# Choosing a coating for an electrostatic actuator

A movable plate hangs on a linear spring, 100 nm of air above a fixed electrode. The electrode is bare or carries a dielectric of relative permittivity 2.7. The curves come from a parallel-plate model with a slowly raised voltage. Which version is best depends on how far the plate must go.

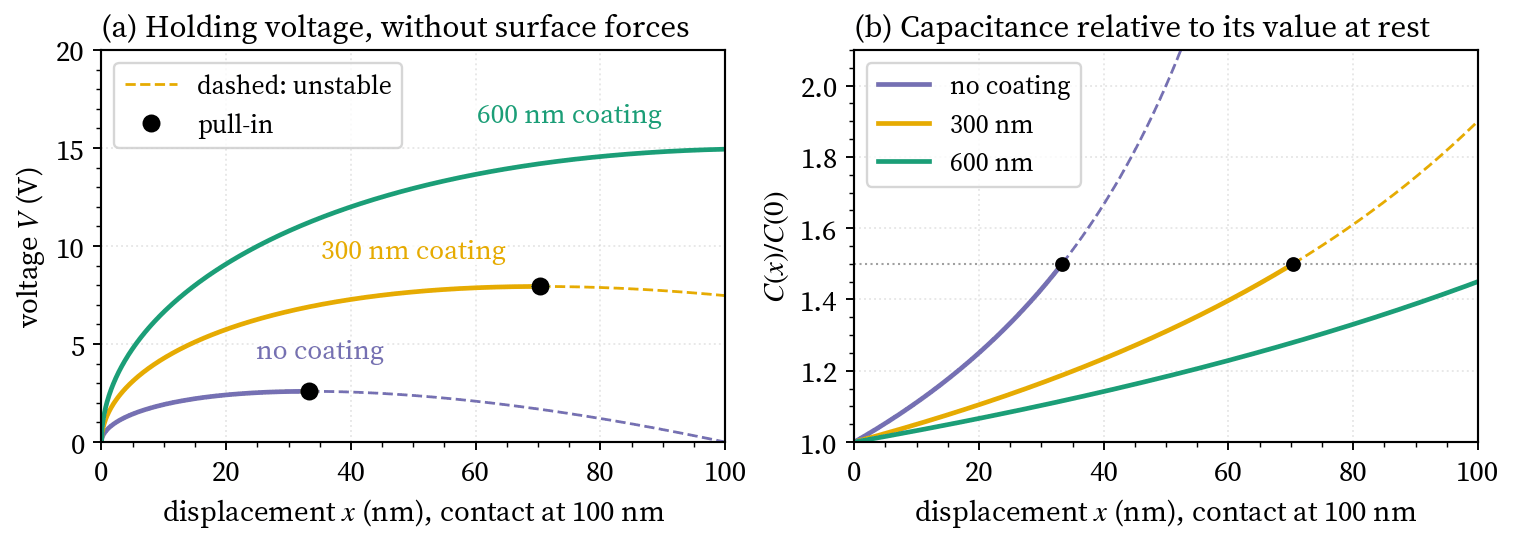

1. **In (a), the black dots sit on the maxima.** Beyond a maximum, holding the plate takes less voltage than before. At fixed voltage, a small advance therefore makes the electric force outgrow the spring force, and the plate runs away. The green curve has no dot.

2. **In (b), both dots lie at the same height.** The capacitance ratio is $d/(d-x)$, where $x$ is the displacement and $d$ the air gap plus the coating's equivalent in air. Insert the common height and you get $x=d/3$ at pull-in, coated or not.

3. **The yellow dot measures the coating.** It lies near 70 nm, so $d\approx210$ nm, and the 300 nm coating acts like about 110 nm of air. Doubling it gives $d\approx320$ nm and puts pull-in near 107 nm, behind the coating's surface. Hence the missing green dot.

4. **For short strokes, or for tuning a capacitor, leave the electrode bare.** Purple needs the least voltage, and its stable capacitance range equals yellow's. Green, with the longest stroke, has the smallest range: it reaches contact before the dotted line.

5. **For a 60 nm stroke, take 300 nm.** Follow the vertical at 60 nm in (a): purple is already dashed, and yellow saves nearly 6 V against green.

6. **Beyond the yellow dot, only 600 nm remains, but not as far as drawn.** The curves omit surface attraction, which grows steeply as the air gap closes. A rough estimate for smooth plates ends green's controlled travel near 79 nm and yellow's near 68 nm; edge fields can shorten green's further. By this estimate, the thicker coating buys about 11 nm of extra stroke, not the 30 nm drawn, for nearly twice the voltage.